The linear-in-T interaction correction of a ballistic two-dimensional conductor: a guided derivation

At each line marked "Predict", cover the text below it and answer before reading on.

1. What is to be derived

The conductivity of a two-dimensional layer is written σ(T) = σ₀ + δσ(T), where σ₀ is the value extrapolated to T → 0 along the ballistic law. The claim is

δσ = (e²/πħ) (k_BTτ/ħ) [1 + 3F/(1+F)].

Here e is the magnitude of the carrier charge, τ the transport time that belongs to σ₀, and F the Landau parameter of the spin channel (zeroth harmonic), defined so that the spin susceptibility is enhanced by 1/(1+F). Stability requires F > −1.

Premises:

(a) The band is isotropic and parabolic with mass m, and spin is conserved. The density of states for both spins is ν = m/(πħ²), so one spin has ν/2. The area is set to 1.

(b) The scatterers are point-like, weak and independent. Each has the same matrix element u for every momentum transfer.

(c) k_BT ≪ E_F = n/ν, where n is the carrier density. Terms with the factor exp(−μ/k_BT) are dropped, so energy integrals may start at −∞.

(d) k_BTτ/ħ ≫ 1.

(e) The interaction enters through static amplitudes, constant in each spin channel. The temperature-dependent part of the screening response is kept to first order, with u and the amplitudes taken at their full T → 0 values.

Premise (d) lets us treat one scatterer at a time. Waves whose energies differ by k_BT have wave numbers that differ by k_BT/(ħv_F), so they lose their common phase over a distance of order ħv_F/k_BT. Divided by the mean free path v_Fτ, this is ħ/(k_BTτ) ≪ 1. The carriers therefore move as free waves over the distance that matters.

2. The Friedel response of one scatterer

The scatterer mixes state p with state p+q. First-order perturbation theory gives, per spin, the density-matrix element

n(p+q, p) = u (f_p − f_{p+q})/(ε_p − ε_{p+q}).

Its sum over p is −uP(q), with

P(q) = Σ_p (f_p − f_{p+q})/(ε_{p+q} − ε_p).

Take a filled circle of radius k first. The substitution p → −p−q in the second term shows that both terms contribute equally, so

P = (m/π²ħ²) ∫₀ᵏ p dp ∫₀^{2π} dφ /(q² + 2pq cos φ), as a principal value.

Predict: which radii p contribute?

For 2p < q the angular integral is 2π/[q√(q² − 4p²)]. For 2p > q, put t = tan(φ/2). The integral becomes a multiple of ∫dt/(c² − t²) over the whole line, with antiderivative (1/2c) ln|(c+t)/(c−t)|. This vanishes at both ends, and the logarithms on the two sides of each pole cancel, so the principal value is zero. Only p < q/2 contributes, and the radial integral gives

P = (ν/2) [1 − √(1 − 4k²/q²)] for q > 2k,
P = ν/2 for q < 2k.

The kink at q = 2k is the Friedel oscillation, written in momentum space.

At temperature T, the Fermi function is a superposition of steps at energies E with weight w(E) = −df/dE. Since P is linear in f,

P(q,T) = ν/2 − D(q,T),
D(q,T) = (ν/2) ∫dE w(E) √(1 − 4k_E²/q²), taken over 2k_E < q,

where k_E is the wave number at energy E.

3. The potential carried by the Friedel oscillation

A carrier going from k to k+q also scatters from the altered density matrix. The exchange potential is −Σ_p V(k−p) n(p+q, p), and the Hartree potential is V(q) times the density summed over both spins.

Predict: which momentum transfer does exchange need in backscattering?

The kink comes from p and p+q lying at opposite points of the Fermi circle, so p = −q/2. In backscattering q = −2k, hence p = k, and the exchange transfer k−p is zero. Call the interaction V₀ at small transfer and V₂ at transfer 2k_F. Together the two potentials are

−(V₀ − 2V₂) Σ_p n(p+q, p).

This combination can be sorted by spin. Exchanging two spins is the operation (1 + σ·σ′)/2. The antisymmetrised amplitude V₀ − V₂(1 + σ·σ′)/2 therefore equals Γ_s + Γ_t σ·σ′, with Γ_s = V₀ − V₂/2 and Γ_t = −V₂/2. In the exchange potential both Pauli matrices act on the same line, and σ_x² + σ_y² + σ_z² = 3. The total amplitude is

Γ = Γ_s + 3Γ_t = V₀ − 2V₂,

as it must be. The three triplet components supply the factor 3.

Since Σ_p n = −uP, the added potential is +ΓuP = Γuν/2 − ΓuD. The first piece is constant in q and T for transfers below and above 2k_F alike, so it belongs to the point scatterer. By premise (e) it is included in u. What remains is

U(q) = u [1 − ΓD(q,T)].

4. The amplitudes of a strongly interacting layer

Let f be the interaction that is not yet screened in one channel. Each intermediate particle-hole pair contributes the static response −ν, so repeated scattering obeys Γ = f − fνΓ.

Predict: what does this give for the two channels?

In the triplet channel νf = F, hence νΓ_t = F/(1+F).

In the singlet channel f contains the Coulomb term e²/(2ε₀κQ), with κ the dielectric constant and Q the transfer. It grows without bound as Q → 0, so νΓ_s = νf/(1+νf) → 1. Therefore

C ≡ νΓ = 1 + 3F/(1+F) = (1+4F)/(1+F).

5. The transport rate at energy ε

The golden rule weights |U|² with 1 − cos θ, and q = 2k_ε sin(θ/2). For constant u the rate 1/τ does not depend on energy, because the density of states is constant. To first order in D, |U|² = u²(1 − 2ΓD). We need the angular average of D, and so, with x = E/ε < 1,

J(x) = (1/2π) ∫dθ (1 − cos θ) √(1 − x/sin²(θ/2)), over sin²(θ/2) > x.

Predict: which angles take part?

The condition is cos²(θ/2) < (ε−E)/ε. Both energies lie within a few k_BT of μ, so θ lies close to π: this is backscattering. With z = cos(θ/2) the integral becomes the area of a quarter circle,

J = (4/π) ∫₀^{√(1−x)} dz √(1 − x − z²) = 1 − x.

For x > 1, J = 0. Write [y]₊ for y when y > 0 and 0 otherwise. Then

τ(ε) = τ {1 + C ∫dE w(E) [ε−E]₊/ε},

because 2Γ(ν/2) = C.

6. The thermal average

For a parabolic band in two dimensions the Boltzmann conductivity is

σ = (e²ν/m) ∫dε w(ε) ε τ(ε).

The constant part is σ₀ = ne²τ/m, since ∫ε w dε = ∫f dε = n/ν. The rest is

δσ = (e²ντ/m) C ∫dε w(ε) ∫dE w(E) [ε−E]₊.

Predict: how must the double integral depend on T?

Measure energies from μ in units of k_BT. The double integral is k_BT times a pure number. With x now denoting (ε−μ)/k_BT, the weight is L(x) = 1/[4cosh²(x/2)]. The inner integral is the function G(x) whose second derivative is L and which vanishes with its slope at x → −∞, so G = ln(1 + eˣ).

For the outer integral use s = G′ = eˣ/(1+eˣ) as the variable. Then L dx = ds and G = −ln(1−s), so

∫₀¹ [−ln(1−s)] ds = 1.

The pure number is 1. With ν/m = 1/(πħ²),

δσ = (e²/πħ) (k_BTτ/ħ) [1 + 3F/(1+F)],

which is the claim. Dividing by σ₀ gives δσ/σ₀ = C k_BT/E_F.

7. Reading the result

Predict: at which F does the slope vanish?

The numerator 1+4F is zero at F = −1/4. For F > −1/4 the conductivity rises with T. For −1 < F < −1/4 it falls, because the triplet terms outweigh the singlet term.

Predict: what is left when a field has emptied one spin band?

With one species there is one amplitude, V₀ − V₂ before screening. The response per pair is now −ν/2, so the Coulomb term drives (ν/2)Γ to 1. The bracket in τ(ε) then contains 2(ν/2)Γ = 2 in place of C, while the prefactor of σ contains ν/2 in place of ν. The two changes compensate:

δσ = (e²/πħ) (k_BTτ/ħ), fully polarised.

This is the singlet term alone, with τ the transport time of the polarised layer.

The Landau parameter F is varied in the figure, which shows δσ in units of (e²/πħ)(k_BTτ/ħ), with τ the transport time of the layer concerned. The unpolarised curve changes sign at F = −1/4 and falls ever more steeply towards negative F. It meets the fully polarised level at F = 0, where the triplet terms vanish.

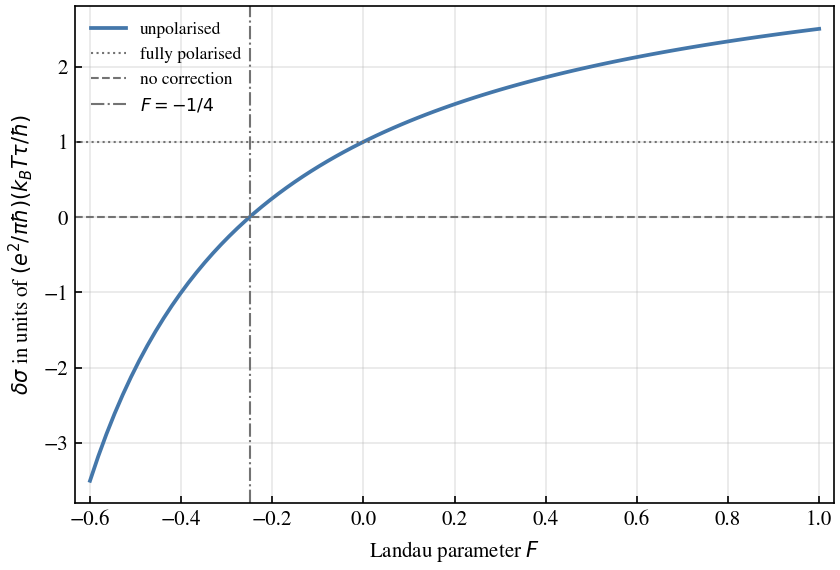

8. Numerical illustration: a p-GaAs layer at large r_s

Consider a model hole layer in GaAs that satisfies premises (a) to (e). Its assumed parameters are the mass m = 0.3 mₑ (mₑ is the free-electron mass), the transport time τ = 200 ps and F = −0.35. The hole density is given as 5 × 10¹⁰ cm⁻² and the temperature as 0.4 K. The static dielectric constant of GaAs is 12.87 (300 K; compiled value, Rakita 2019), used here as the model's κ.

Interaction strength. The effective Bohr radius is a* = 4πε₀κħ²/(me²) = 2.27 nm. With r_s = 1/(a*√(πn)) this gives r_s = 11.1.

Conditions. The Fermi energy is E_F = πħ²n/m = 0.399 meV, so k_BT/E_F = 0.0864. The ballistic parameter is k_BTτ/ħ = 10.5.

Predict: does this layer conduct better or worse as it warms?

F lies below −1/4, so it conducts worse. The bracket is C = −0.615, and

δσ = −4.99 × 10⁻⁴ S, compared with σ₀ = 0.00939 S.

The relative change is −5.32 %, equal to C k_BT/E_F.

If the layer is fully polarised and τ is assumed unchanged, the correction becomes 8.12 × 10⁻⁴ S. The sign has reversed: the polarised model layer conducts better as it warms.